Dear colleague,

Here is the Gaussian fluctuation specific heat for a model of your SrTiO₃ tilt transition, with the scales on which it changes form.

**Model and dimensions**

Give an $n$-component tilt field $\phi$ in $d$ dimensions the weight $e^{-S}$, with

$$S=\int d^dx\left[\frac t2\phi^2+\frac{\xi_0^2}{2}(\nabla\phi)^2+\frac u4(\phi^2)^2+\frac v4\sum_i\phi_i^4\right].$$

Here $t=(T-T_c)/T_c$, the other coefficients are constant, and wave numbers obey $q<\Lambda$. Take $v\le0$ and $U=u+v>0$, and define the cubic anisotropy $w=-v/U$.

Since $S$ is dimensionless, $\xi_0$ is a length and $U$ a $d$-dimensional volume. Measuring lengths in $\xi=\xi_0|t|^{-1/2}$ and $\phi$ in $\xi_0^{-d/2}|t|^{(d-2)/4}$ leaves four parameters: $w$, $\Lambda\xi$, $L/\xi$ for a film of thickness $L$, and the coupling $U\xi_0^{-d}|t|^{(d-4)/2}$. For $d<4$ this coupling grows as $t\to0$.

Write the free energy per volume as $k_BTg(t)$. The specific heat per volume is $-k_B[(1+t)^2g''+2(1+t)g']$. For $|t|\ll1$ I keep $-k_Bg''$ and denote this part by $C$. I omit the rest, in which the regular part of $g$ gives a smooth background and a singular power law enters with an extra factor $t$.

**Gaussian result**

Expand $S$ to second order about its minimum, so that each mode has stiffness $m+\xi_0^2q^2$. Above $T_c$, all $n$ components have $m=t$. Below, the minimum lies along a cube axis, with $\phi^2=|t|/U$ and $g=-t^2/4U$, giving the step $\Delta C=k_B/2U$. The longitudinal mode has $m=2|t|$, and the $n-1$ transverse modes have $m=w|t|$.

Each component adds $\frac12\int\frac{d^dq}{(2\pi)^d}\ln(m+\xi_0^2q^2)$ to $g$. Differentiating twice,

$$C_{\rm fl}=\frac{k_B}{2}\sum_{i=1}^n\left(\frac{dm_i}{dt}\right)^2I(m_i),\qquad I(m)=\int\frac{d^dq}{(2\pi)^d}\frac1{(m+\xi_0^2q^2)^2}.$$

For $d<4$ and $\Lambda\to\infty$, the identity $X^{-2}=\int_0^\infty s\,e^{-sX}ds$ makes the $q$ integral Gaussian:

$$I(m)=\frac{\Gamma(2-d/2)}{(4\pi)^{d/2}\xi_0^d}\,m^{-(4-d)/2}.$$

Thus $C_{\rm fl}$ equals $C_\pm=A_\pm|t|^{-(4-d)/2}$ above and below $T_c$, with

$$\frac{A_+}{A_-}=\frac{n}{2^{d/2}+(n-1)w^{d/2}},\qquad C_+=\frac{nk_B}{16\pi\xi_0^3\,t^{1/2}}\quad(d=3).$$

**Anisotropy**

At $w=0$ the transverse stiffness is independent of $t$, so the longitudinal mode supplies all of $C_-$ and $A_+/A_-=n/2^{d/2}$. For $n>1$, put $\rho=(n-1)(w/2)^{d/2}$. Then

$$\frac{A_+}{A_-}=\begin{cases}n\,2^{-d/2}(1-\rho+\dots),&\rho\ll1,\\ \dfrac{n}{n-1}\,w^{-d/2}(1-1/\rho+\dots),&\rho\gg1.\end{cases}$$

Transverse and longitudinal contributions are equal at $w_\times=2(n-1)^{-2/d}$.

**Cutoff and dimension**

With $y=\Lambda\xi_0/\sqrt m$, the radial integral in $d=3$ multiplies the cutoff-free $I$ by

$$\frac2\pi\left[\arctan y-\frac y{1+y^2}\right]=\begin{cases}1-\dfrac4{\pi y}+\dots,&y\gg1,\\ \dfrac{4y^3}{3\pi}\left(1-\dfrac65y^2+\dots\right),&y\ll1.\end{cases}$$

The leading correction to $C_+$ is therefore the constant $-nk_B/(4\pi^2\xi_0^4\Lambda)$. The crossover from $t^{-1/2}$ to $t^{-2}$ lies at $t_\Lambda=(\Lambda\xi_0)^2$.

In $d=4$, $I=[\ln(1+y^2)-y^2/(1+y^2)]/(16\pi^2\xi_0^4)$ diverges logarithmically as $m\to0$. For $d>4$, $I(0)\propto\int_0^\Lambda q^{d-5}dq$ is finite.

**Thickness**

Take a three-dimensional film with periodic boundary conditions, $t>0$ and $\Lambda\to\infty$. Integrating over in-plane wave vectors and summing the normal ones,

$$I=\frac1{4\pi\xi_0^2L}\sum_{j=-\infty}^{\infty}\frac1{t+(2\pi j\xi_0/L)^2}=\frac{\coth(L/2\xi)}{8\pi\xi_0^3\sqrt t}.$$

For $L\gg\xi$, the bulk $C_+$ acquires the factor $1+2e^{-L/\xi}+\dots$. For $L\ll\xi$ the two-dimensional exponent appears:

$$C_+=\frac{nk_B}{8\pi\xi_0^2Lt}\left(1+\frac{L^2}{12\xi^2}+\dots\right).$$

The leading forms cross at $L=2\xi$, that is, at $t_L=(2\xi_0/L)^2$.

**Coupling**

In the three-dimensional bulk above $T_c$, contracting two fields in the quartic terms gives, to first order, the inverse susceptibility $\chi^{-1}=t+bJ(t)$, where

$$b=(n+2)u+3v=U[n+2+(n-1)w],\qquad J(t)=\int\frac{d^3q}{(2\pi)^3}\frac1{t+\xi_0^2q^2}.$$

The constant $bJ(0)$ shifts $T_c$, and I measure $t$ from the shifted value. Since $J'=-I$, we have $J(t)-J(0)=-\sqrt t/(4\pi\xi_0^3)$ for $t\ll t_\Lambda$, so

$$\chi^{-1}=t\left[1-\sqrt{t_*/t}+\dots\right],\qquad t_*=\left(\frac b{4\pi\xi_0^3}\right)^2.$$

The correction equals the leading term at $t_*$. The premises of the $t^{-1/2}$ law are thus $t_*\ll t\ll\min(1,t_\Lambda)$, and $t\gg t_L$ in a film.

Comparison with the step gives $C_+/\Delta C=\sqrt{t_G/t}$, with the Ginzburg scale $t_G=(nU/8\pi\xi_0^3)^2$. Because $b>nU$, the ratio $t_*/t_G=(2b/nU)^2$ exceeds 4, so $C_+<\Delta C$ throughout the Gaussian window. At fixed $n$ and $w$, both scales vary as $\xi_0^{-6}\Delta C^{-2}$.

**Numbers**

Take your $T_c=105$ K and the compiled room-temperature lattice constant $a=3.905$ Å (Zhang 2017). The molar volume is $N_Aa^3$, and one mode per component and cell fixes $\Lambda=(6\pi^2)^{1/3}/a$.

I assume $n=3$, $\xi_0=2$ nm, $w=0.5$ and a molar step of 1 J/(mol K), so the following results are the model's. They are $U=0.248$ nm³, $A_+=0.00369$ J/(mol K) and, from the bulk power laws, the values below. The last two columns give, above $T_c$, the sizes of the relative cutoff correction to $C_+$ and of the relative first-order correction to $\chi^{-1}$, respectively.

| $\lvert t\rvert$ | $\xi$ (nm) | $C_+$ (J/(mol K)) | $C_-$ (J/(mol K)) | $4/\pi y$ (%) | $\sqrt{t_*/t}$ (%) |
|---|---|---|---|---|---|
| 0.005 | 28.3 | 0.0522 | 0.0616 | 0.45 | 21 |
| 0.02 | 14.1 | 0.0261 | 0.0308 | 0.90 | 10 |
| 0.05 | 8.94 | 0.0165 | 0.0195 | 1.4 | 6.6 |

The crossovers lie at $t_GT_c=0.00143$ K and $t_*T_c=0.0229$ K above the transition. The cutoff scale $t_\Lambda=399$ lies outside $|t|\ll1$. A film of 50 nm has $t_LT_c=0.672$ K, so on cooling it reaches its thickness crossover before $t_*$.

On cooling through $t_L=0.00640$, the film's specific heat rises above the bulk $t^{-1/2}$ law and approaches the steeper two-dimensional $t^{-1}$ law. The plot shows the Gaussian $C_+$ and these two limits for $L=50$ nm, $n=3$, $\xi_0=2$ nm and $\Lambda\to\infty$. The mark at $t_*=2.2 \times 10^{-4}$ shows where the first-order correction to the bulk $\chi^{-1}$ equals the leading term, so the bulk line applies only well to its right.

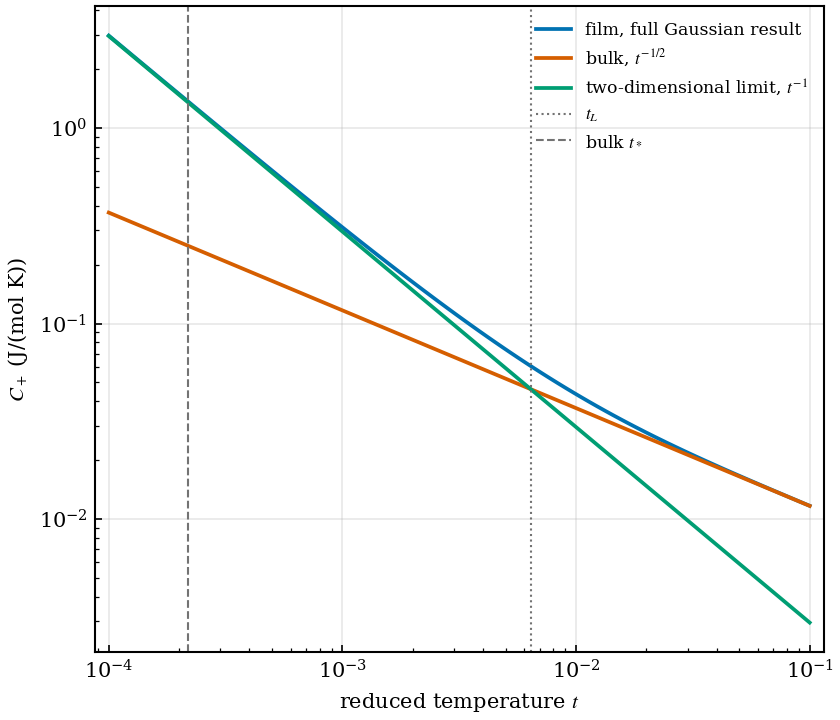

The isotropic amplitude ratio is 1.06. Although $w$ is below $w_\times=1.26$, it lowers the ratio to 0.849, which makes the fluctuation term larger below $T_c$ than above at equal $|t|$.